# Appendix: The Asaro–Tiller–Grinfeld wavelength, in problems

A stressed solid occupies $z<h(x,t)$, with the free surface on top. The following premises and conventions hold throughout.

- The solid is isotropic and linearly elastic, with Young modulus $E$ and Poisson ratio $\nu$. Tensile stress and extension are positive.
- The flat solid carries the uniform in-plane stress $\sigma_{xx}=\sigma$, with $\sigma_{zz}=\sigma_{xz}=0$.
- The ripple is $h=a\cos kx$ with $k>0$ and $ka\ll1$. It does not vary along $y$, and the displacements it causes have $u_y=0$ (plane strain).
- The surface energy $\gamma$ is the same for all orientations. It is counted per unit area before the ripple's elastic displacements, so these displacements do no work against the surface, and the surface is free of traction.
- The solid is deep on the scale $1/k$ and is treated as a half-space.
- Angle brackets denote an average over one period in $x$. Energies in brackets are per unit area of the flat surface.

## Problem 1. Stress beneath a ripple

Find the first-order change of stress caused by the ripple, and its value at the surface.

**Solution.** The outward normal is proportional to $(-h',1)$ in the $(x,z)$ plane. To first order in $a$, zero traction requires

$$\delta\sigma_{xz}=\sigma h',\qquad \delta\sigma_{zz}=0\qquad\text{at } z=0 .$$

Plane equilibrium is satisfied by an Airy function $\varphi$ with

$$\delta\sigma_{xx}=\partial_z^2\varphi,\qquad \delta\sigma_{zz}=\partial_x^2\varphi,\qquad \delta\sigma_{xz}=-\partial_x\partial_z\varphi ,$$

and compatibility requires $\nabla^4\varphi=0$. Solutions with the period of the ripple that decay downwards have the form $(A+Bz)e^{kz}\cos kx$. The condition on $\delta\sigma_{zz}$ gives $A=0$. The shear condition then reads $Bk\sin kx=-\sigma ak\sin kx$, so $B=-\sigma a$ and

$$\varphi=-\sigma a\,z\,e^{kz}\cos kx .$$

The stresses follow by differentiation:

$$\begin{aligned}
\delta\sigma_{xx}&=-\sigma ak\,(2+kz)\,e^{kz}\cos kx,\\
\delta\sigma_{zz}&=\sigma ak\,(kz)\,e^{kz}\cos kx,\\
\delta\sigma_{xz}&=-\sigma ak\,(1+kz)\,e^{kz}\sin kx .
\end{aligned}$$

At the surface $\delta\sigma_{xx}=-2\sigma ka\cos kx$. The magnitude of the in-plane stress is therefore lowered at the crests and raised in the troughs, for tension and compression alike.

## Problem 2. The energy balance and the critical wavenumber

Compute the energy change to second order in $a$, at fixed mean height and fixed mean in-plane strain. For which $k$ does the ripple lower the energy?

**Solution.** Begin with the rippled shape while its stress is still the uniform $\sigma$. Since $\langle h\rangle=0$, the elastic energy equals that of the flat solid. Holding this state requires an external surface force $-\sigma h'$ along $x$, per unit area of the flat surface. Now remove the force and let the solid relax.

In plane strain, and with $\delta\sigma_{zz}=0$ at the surface, Hooke's law gives

$$\partial_xu_x=\frac{1-\nu^2}{E}\,\delta\sigma_{xx},\qquad
u_x=-\frac{2(1-\nu^2)\sigma a}{E}\sin kx .$$

The elastic energy changes by two terms. The uniform stress acting through the new strains contributes, by the divergence theorem, $\langle-\sigma h'u_x\rangle$. The new stresses acting through their own strains contribute $\tfrac12\langle\sigma h'u_x\rangle$. With $h'=-ak\sin kx$ and $\langle\sin^2kx\rangle=\tfrac12$, the sum is

$$\Delta F_{\rm el}=-\tfrac12\langle\sigma h'u_x\rangle
=-\frac{(1-\nu^2)\sigma^2}{2E}\,k a^2 .$$

The additional surface area costs

$$\Delta F_{\rm s}=\gamma\left\langle\sqrt{1+h'^2}-1\right\rangle
=\tfrac{\gamma}{2}\langle h'^2\rangle=\tfrac{\gamma}{4}k^2a^2$$

to second order. Adding the two contributions,

$$\boxed{\Delta F=\frac{\gamma a^2}{4}\,k\,(k-k_c),\qquad
k_c=\frac{2(1-\nu^2)\sigma^2}{E\gamma}}$$

The energy falls for $0<k<k_c$ and rises for $k>k_c$. The elastic gain is linear in $k$ and the surface cost quadratic, so the surface cost prevails at short wavelengths. Because $\sigma$ enters squared, tension and compression of equal magnitude have the same threshold.

## Problem 3. The critical wavelength of a biaxially strained film

A film has equal elastic strains $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ and a free top surface. Express $\lambda_c=2\pi/k_c$ through $\varepsilon$ and the biaxial modulus $M=E/(1-\nu)$.

**Solution.** With $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$, Hooke's law gives $\varepsilon=(1-\nu)\sigma/E$, hence $\sigma=M\varepsilon$. The uniform $\sigma_{yy}$ does not alter Problem 2: the surface normal has no $y$ component, and the ripple produces no strain $\varepsilon_{yy}$. Therefore

$$\lambda_c=\frac{\pi E\gamma}{(1-\nu^2)\sigma^2}
=\frac{\pi(1-\nu)M\gamma}{(1-\nu)(1+\nu)M^2\varepsilon^2},$$

and

$$\boxed{\lambda_c=\frac{\pi\gamma}{(1+\nu)M\varepsilon^2}}$$

Ripples longer than $\lambda_c$ lower the energy. Doubling the strain divides $\lambda_c$ by four.

## Problem 4. The chemical potential along the surface

Find the first-order variation $\delta\mu$ of the chemical potential along the ripple, for atoms of volume $\Omega$.

**Solution.** Adding a layer of local thickness $\delta h$ adds $\delta h/\Omega$ atoms per unit area, so the energy changes by $\langle\delta\mu\,\delta h\rangle/\Omega$. A linear response to $a\cos kx$ on a uniform, mirror-symmetric surface has the form $\delta\mu=\Omega m\cos kx$. For $\delta h=\delta a\cos kx$ the energy change is $m\,\delta a/2$, hence

$$m=2\,\frac{\partial\Delta F}{\partial a}=\gamma k(k-k_c)a,$$

$$\delta\mu=\Omega\gamma\,k(k-k_c)\,a\cos kx .$$

A local argument confirms this. The curvature contributes $-\Omega\gamma h''=\Omega\gamma k^2a\cos kx$. The elastic energy density at the surface changes by $\sigma\,\partial_xu_x=-\gamma k_c\,k\,a\cos kx$, which contributes $\Omega$ times this amount. The sum is the same $\delta\mu$.

For $k<k_c$ the chemical potential is lower at the crests than in the troughs. Transport towards lower chemical potential then makes the ripple grow.

## Problem 5. Growth by surface diffusion

Atoms move along the surface with diffusivity $D_s$ and areal density $n_s$, both constant, at temperature $T$. Find the growth rate $s$ in $a\propto e^{st}$, and the wavenumber that grows fastest.

**Solution.** The surface flux, in atoms per unit length and time, is

$$J=-\frac{D_sn_s}{k_BT}\,\partial_x\delta\mu ,$$

and conservation of atoms gives $\partial_th=-\Omega\,\partial_xJ$. Two derivatives of the cosine supply a factor $-k^2$, so

$$\boxed{s=B\,k^3(k_c-k),\qquad B=\frac{D_sn_s\Omega^2\gamma}{k_BT}}$$

The rate vanishes at $k=0$ and $k=k_c$ and is positive between them. Its derivative, $Bk^2(3k_c-4k)$, has one zero inside this interval, which is the maximum:

$$k_{\max}=\tfrac34k_c,\qquad \lambda_{\max}=\tfrac43\lambda_c,\qquad
s_{\max}=\frac{3^3}{4^4}\,B\,k_c^4 .$$

Since $k_c\propto\sigma^2$, the maximum rate at fixed $B$, $E$, $\nu$ and $\gamma$ scales as $\sigma^8$.

## Problem 6. Growth by evaporation and condensation

The surface now exchanges atoms with a vapour whose chemical potential equals that of the flat stressed surface. The surface velocity is $\partial_th=-K\delta\mu$, with a constant $K>0$. Repeat Problem 5.

**Solution.** Inserting $\delta\mu$ gives

$$\boxed{s=K\Omega\gamma\,k(k_c-k)}$$

The derivative is proportional to $k_c-2k$, so

$$k_{\max}=\tfrac12k_c,\qquad \lambda_{\max}=2\lambda_c,\qquad
s_{\max}=\tfrac14K\Omega\gamma k_c^2 .$$

The threshold $k_c$ is the same for both routes, because it is fixed by the sign of $\delta\mu$. The factor $k^2$ that distinguishes diffusion from exchange shifts the maximum to a shorter wavelength.

The plot below shows the growth rates of both routes against $k/k_c$, each divided by its own maximum $s_{\max}$. Both curves change sign at $k=k_c$, but the one for surface diffusion starts much flatter at small $k$ and peaks closer to the threshold.

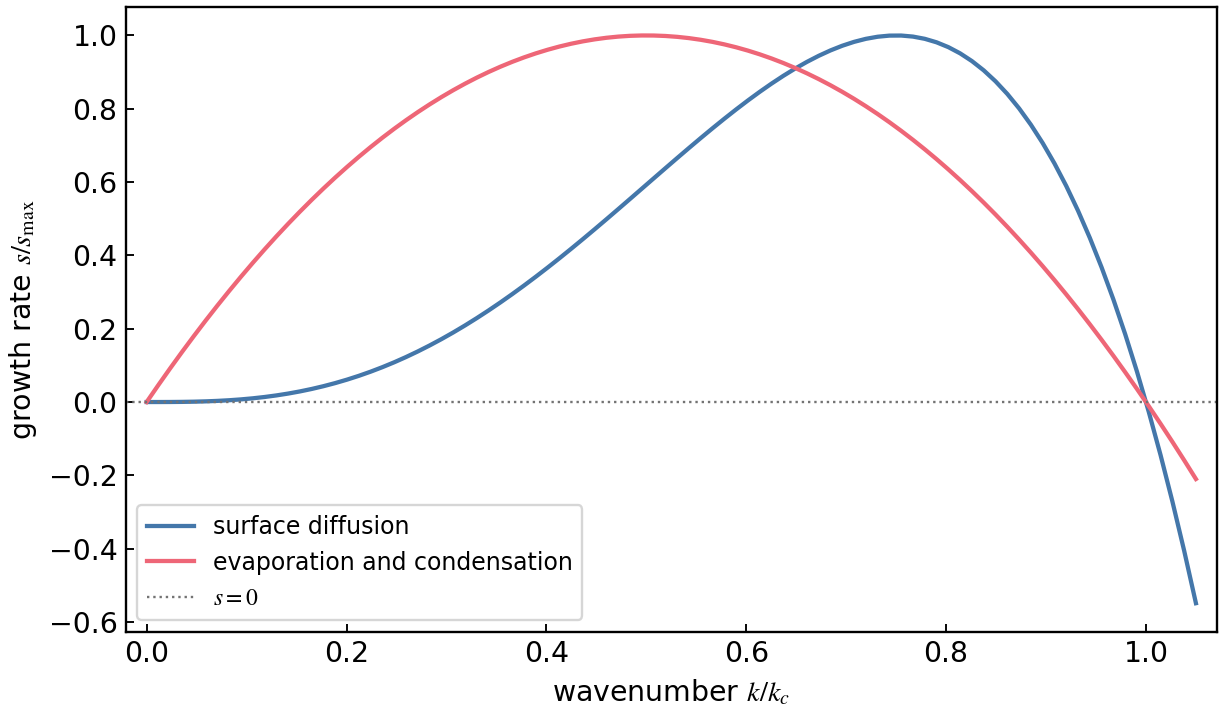

## Problem 7. Stress in a copper film annealed on silicon

A polycrystalline Cu film on a thick Si substrate is annealed at 693 K. It is assumed to be free of stress at 293 K and to remain elastic. Find its isotropic elastic constants, strain and stress.

**Solution.** The compiled stiffnesses of Cu at room temperature (Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The model film has randomly oriented grains. Its bulk modulus and the Voigt and Reuss shear moduli are

$$K_b=\frac{C_{11}+2C_{12}}3,\qquad
G_V=\frac{C_{11}-C_{12}+3C_{44}}5,$$

$$G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})} .$$

The model takes Hill's mean $G=(G_V+G_R)/2$ as the shear modulus. Isotropic elasticity then gives

$$E=\frac{9K_bG}{3K_b+G},\qquad \nu=\frac{3K_b-2G}{2(3K_b+G)} .$$

| Quantity | Value |
|---|---|
| $K_b$ | 137 GPa |
| $G_V$ | 54.8 GPa |
| $G_R$ | 40.1 GPa |
| $G$ | 47.5 GPa |
| $E$ | 128 GPa |
| $\nu$ | 0.345 |
| $M=E/(1-\nu)$ | 195 GPa |

The compiled linear expansion coefficients (Kaye and Laby Online, NPL) are 16.5 ppm/K for Cu and 2.6 ppm/K for Si. The model holds these coefficients and the stiffnesses constant during heating. The thick substrate is taken to expand freely and to impose its in-plane dimensions on the film. With a temperature rise $\Delta T=$ 400 K, the elastic strain of the film is

$$\varepsilon=-(\alpha_{\rm Cu}-\alpha_{\rm Si})\,\Delta T ,$$

which equals −0.556 %. The stress $\sigma=M\varepsilon$ is −1.08 GPa, and its negative sign denotes compression.

## Problem 8. The wavelength and growth time of the copper film

The film of Problem 7 has an assumed thickness $H=$ 2 µm and an assumed surface energy $\gamma=$ 1.7 J/m². Find the critical and the fastest-growing wavelengths. Then find how far a ripple with an assumed initial amplitude of 1 nm grows by surface diffusion during 10 min. For the transport, assume $D_s=$ 10⁻¹¹ m²/s, $n_s=$ 1.5 × 10¹⁹ m⁻² and $\Omega=$ 0.012 nm³.

**Solution.** The formula of Problem 3 gives

$$\lambda_c=\frac{\pi\gamma}{(1+\nu)M\varepsilon^2},$$

which is **660 nm**. Problems 5 and 6 supply the fastest-growing wavelengths:

| Transport | $k_{\max}/k_c$ | $\lambda_{\max}$ |
|---|---|---|
| surface diffusion | 3/4 | 879 nm |
| evaporation and condensation | 1/2 | 1320 nm |

The thickness must be compared with the depth of the ripple's stress field. By Problem 1, the tractions on the plane $z=-H$ have amplitudes $|1-kH|e^{-kH}$ (shear) and $kH\,e^{-kH}$ (normal), in units of the amplitude $|\sigma|ak$ of the shear stress at the surface. For $kH>1$ both are at most $kH\,e^{-kH}$. This bound is 8.9 × 10⁻⁶ at the diffusion maximum and 6.9 × 10⁻⁴ at the evaporation maximum. The half-space treatment of this film disregards interface tractions of that relative size.

For surface diffusion, the assumed parameters give $B=$ 3.84 × 10⁻³⁰ m⁴/s. The growth time of the fastest ripple is

$$\tau=\frac1{s_{\max}}=\frac{4^4}{3^3\,B\,k_c^4},$$

which is 300 s. During the anneal the amplitude grows by the factor $e^{t/\tau}$, equal to 7.39, and reaches 7.39 nm. The product $k_{\max}a$ is then 0.053, so the small-slope premise still holds at the end of the anneal.

In this model, ripples shorter than $\lambda_c$ decay by surface diffusion. Among the longer ones, the ripple with $\lambda=\tfrac43\lambda_c$ grows fastest. Since $\varepsilon\propto\Delta T$, halving the temperature rise at fixed $\gamma$ and elastic constants multiplies $\lambda_c$ by four, and a correspondingly thicker film is needed to keep the same $kH$.